## Appendix: Response of the oxide cracking pressure over a surface tin grain

### Setting and question

An intact oxide film of thickness $t=$ 50 nm, grown in humid storage, covers a tin grain of radius $a=$ 500 nm. The grain pushes on the film with a uniform pressure $p$, counted as the excess of the pressure on the inner face (towards the tin) over that on the outer face. At the grain boundary the film is clamped: it can neither lift nor tilt there.

The film is a model oxide, with an assumed fracture stress $\sigma_f=$ 500 MPa, an assumed Young's modulus $E=$ 100 GPa and an assumed Poisson ratio $\nu=$ 0.3. A crack begins when the largest in-plane tensile stress on either face reaches $\sigma_f$. In the reference state the film carries no residual stress.

**Question.** How does the pressure at which cracking begins respond, in sign and size, when one of the following is changed and everything else is kept?

- (a) The oxide thickens from 50 nm to 60 nm.
- (b) The grain radius grows from 500 nm to 750 nm.
- (c) Young's modulus of the oxide is halved to 50 GPa.
- (d) The film at the grain boundary is still held down but becomes free to tilt.
- (e) The film carries an assumed uniform residual tension $\sigma_0=$ 100 MPa before the grain pushes.

### Premises and the reference result

The film is treated as a thin, isotropic, linearly elastic plate with $t\ll a$. Its deflection $w(r)$, positive outwards, is small compared with $t$, and the stretching caused by the deflection itself is left out. The fracture stress does not depend on $t$ or $a$. The bending stiffness is

$$D=\frac{Et^3}{12(1-\nu^2)} .$$

A residual tension enters as a fixed force per length $N=\sigma_0 t$, which is zero in the reference state. The plate equation is then $D\nabla^4w-N\nabla^2w=p$. Integrated over a disc of radius $r$, it gives an equation for the slope $\varphi=dw/dr$:

$$D\left(\varphi''+\frac{\varphi'}{r}-\frac{\varphi}{r^2}\right)-N\varphi=\frac{pr}{2}.$$

The radial bending moment per length is $M_r=-D(\varphi'+\nu\varphi/r)$. With this sign a positive moment puts the outer face in tension, and a negative one puts the inner face in tension. The bending stress on the face in tension is $6|M_r|/t^2$.

The rim moment follows without solving for the shape. Multiply the slope equation by $r^2$ and integrate from 0 to $a$. The bracket integrates to $[r^2\varphi'-r\varphi]_0^a=a^2\varphi'(a)$, because the clamp makes $\varphi(a)=0$. Integration by parts with $w(a)=0$ gives $\int_0^a r^2\varphi\,dr=-2\int_0^a rw\,dr=-a^2\bar w$, where $\bar w$ is the deflection averaged over the grain area. Hence

$$|M_r(a)|=D\varphi'(a)=\frac{pa^2}{8}-N\bar w .$$

For $N=0$ the rim stress is therefore

$$\sigma_{\rm rim}=\frac{6}{t^2}\,\frac{pa^2}{8}=\frac{3pa^2}{4t^2}.$$

To see that this is the largest stress, take the full solution for $N=0$,

$$w=\frac{p(a^2-r^2)^2}{64D},\qquad M_r=\frac{p}{16}\left[(1+\nu)a^2-(3+\nu)r^2\right],$$

and the hoop moment

$$M_\theta=\frac{p}{16}\left[(1+\nu)a^2-(1+3\nu)r^2\right].$$

Both moments fall steadily from $(1+\nu)pa^2/16$ at the centre. They end at $-pa^2/8$ and $-\nu pa^2/8$ at the rim. Since $\nu<1$, the radial moment at the rim has the largest magnitude. Cracking begins at the rim, on the inner face, at

$$p_c=\frac43\,\sigma_f\left(\frac ta\right)^2 .$$

The model film cracks at $p_c=$ 6.67 MPa. The central deflection is $w_0=pa^4/(64D)$, so at cracking

$$\frac{w_0}{t}=\frac{1-\nu^2}{4}\,\frac{\sigma_f}{E}\left(\frac at\right)^2,$$

which is 0.114 here.

### Prediction by reasoning

**(a) Thicker oxide: the pressure rises.** The load fixes the rim moment at $pa^2/8$, whatever the thickness. The moment that the film can bear is $\sigma_ft^2/6$, which grows as $t^2$. The thickness grows by one fifth, so the pressure should rise by the factor $(6/5)^2$, a little more than two fifths.

**(b) Wider grain: the pressure falls.** The moment that the film can bear is unchanged, while the moment produced by a given pressure grows as $a^2$. A radius larger by one half should cut the pressure to $(2/3)^2=4/9$ of its former value. The total force on the grain at cracking,

$$F_c=\pi a^2p_c=\frac{4\pi}{3}\sigma_ft^2,$$

does not contain $a$. The wider grain thus needs less pressure but the same force.

**(c) Softer oxide: no change in pressure.** The rim moment follows from the load and the clamp, and the conversion from moment to stress contains $t$ alone. Young's modulus enters neither step. It sets the deflection, which should double.

**(d) Rim free to tilt: the pressure falls.** A rim that can tilt carries no radial moment. Releasing it amounts to adding a uniform moment $+pa^2/8$, which cancels the clamping moment. The same amount is added at the centre, where the outer face is already in tension. The centre moment becomes

$$\frac{(1+\nu)pa^2}{16}+\frac{pa^2}{8}=\frac{(3+\nu)pa^2}{16}.$$

The largest moment before the release was $2pa^2/16$, so the pressure should fall by the factor $2/(3+\nu)$. For $0\le\nu\le 1/2$ this lies between $4/7$ and $2/3$. The place of first cracking moves from the inner face at the rim to the outer face at the centre.

**(e) Residual tension: two opposed effects, with a net fall.** The tension uses up part of the fracture stress before the grain pushes. It also helps to hold the bulged film down, which relieves the rim moment by $N\bar w$. The total stress on the inner face at the rim is

$$\sigma_{\rm rim}=\frac{3pa^2}{4t^2}+\sigma_0\left(1-\frac{6\bar w}{t}\right).$$

For a weak tension, $\bar w$ may be taken from the reference shape, for which $\bar w=w_0/3$. To first order in $\sigma_0$ the relative change of the cracking pressure is then

$$\frac{\Delta p_c}{p_c}=-\frac{\sigma_0}{\sigma_f}\left(1-\frac{2w_0}{t}\right),$$

with $w_0$ the reference deflection at cracking. The sign is negative as long as $w_0<t/2$, which holds here. The predicted fall is 15.4 %, less than the share $\sigma_0/\sigma_f=$ 20 % that the tension takes from the fracture stress.

### Calculation

**(a), (b) and (c).** The reference formula applies with the changed value inserted. It gives 9.60 MPa for the thicker oxide, 2.96 MPa for the wider grain and an unchanged 6.67 MPa for the softer oxide. The force at cracking is 5.24 × 10⁻⁶ N for the original grain and 5.24 × 10⁻⁶ N for the wider one.

**(d).** The uniform moment $pa^2/8$ adds the deflection $pa^2(a^2-r^2)/[16D(1+\nu)]$. The radial moment becomes $(3+\nu)p(a^2-r^2)/16$, which vanishes at the rim as required. The hoop moment becomes $p[(3+\nu)a^2-(1+3\nu)r^2]/16$. Both are largest at the centre, so

$$p_d=\frac{8}{3(3+\nu)}\,\sigma_f\left(\frac ta\right)^2 ,\qquad w_0=\frac{5+\nu}{1+\nu}\,\frac{pa^4}{64D}.$$

The cracking pressure is 4.04 MPa.

**(e).** For a finite tension the slope equation is solved in full. Define

$$k=a\sqrt{\frac ND}=\frac at\sqrt{12(1-\nu^2)\frac{\sigma_0}{E}} ,$$

which is 1.04 here. The solution that is regular at the centre and vanishes at the rim is

$$\varphi=-\frac{pr}{2N}+\frac{pa}{2N}\,\frac{I_1(kr/a)}{I_1(k)},$$

with $I_n$ the modified Bessel functions of the first kind. Its derivative at the rim gives

$$|M_r(a)|=\frac{pa^2}{2k}\,\frac{I_2(k)}{I_1(k)} .$$

Both $\varphi'$ and $\varphi/r$ increase with $r$, so the moments again fall steadily from centre to rim, and these two places are the candidates for first cracking. The centre moment is

$$M_r(0)=\frac{(1+\nu)pa^2}{2k^2}\left[1-\frac{k}{2I_1(k)}\right],$$

which for the present $k$ is smaller than the rim moment. Setting $\sigma_0+6|M_r(a)|/t^2=\sigma_f$ yields

$$p_e=\frac43(\sigma_f-\sigma_0)\left(\frac ta\right)^2\frac{k\,I_1(k)}{4I_2(k)} .$$

The first bracket holds the loss of available stress. The last factor, 1.04, holds the relief of the rim moment. The result is 5.57 MPa, a fall of 16.4 %, against the first-order prediction of 15.4 %. The difference comes from the terms of second and higher order in $\sigma_0$. The central deflection follows by integrating $-\varphi$ from centre to rim:

$$w_0=\frac{pa^2}{4N}\left[1-\frac{2\,(I_0(k)-1)}{k\,I_1(k)}\right].$$

The cracking pressure falls ever more steeply as the residual tension $\sigma_0$ grows, so the straight first-order line overestimates it more and more. The curves hold $t=$ 50 nm, $a=$ 500 nm, $\sigma_f=$ 500 MPa, $E=$ 100 GPa and $\nu=$ 0.3 fixed. The full result stays above the lowest line, in which the last factor of $p_e$ is set to 1 and only the loss of available stress remains.

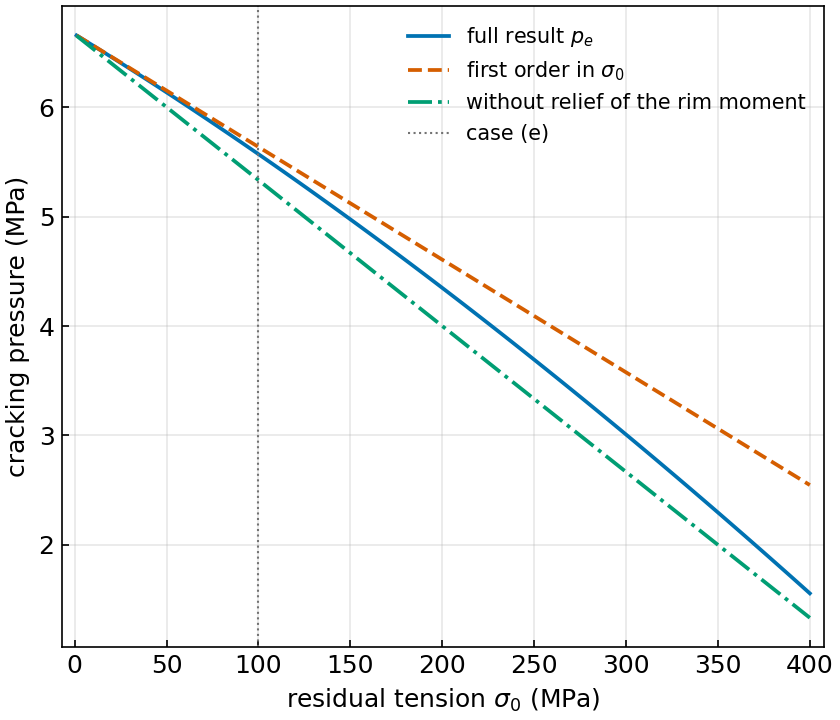

### Summary of the responses

| Change | Predicted sign | Cracking pressure (MPa) | Ratio to reference | $w_0/t$ at cracking |
|---|---|---|---|---|
| Reference | – | 6.67 | 1 | 0.114 |
| (a) Thicker oxide | rise | 9.60 | 1.44 | 0.0790 |
| (b) Wider grain | fall | 2.96 | 0.444 | 0.256 |
| (c) Softer oxide | none | 6.67 | 1 | 0.228 |
| (d) Rim free to tilt | fall | 4.04 | 0.606 | 0.281 |
| (e) Residual tension | fall | 5.57 | 0.836 | 0.0883 |

In every row the central deflection stays below one third of the film thickness. The pressures are those of the model film and, in rows (a) to (d), scale in proportion to the assumed $\sigma_f$. The ratios in rows (a) to (c) contain no assumed material parameter, and the ratio in row (d) contains $\nu$ alone. The ratio in row (e) depends on $\sigma_0/\sigma_f$ and on $k$, and so on the assumed stiffness as well: once a residual tension is present, the modulus that had no influence in (c) does affect the cracking pressure.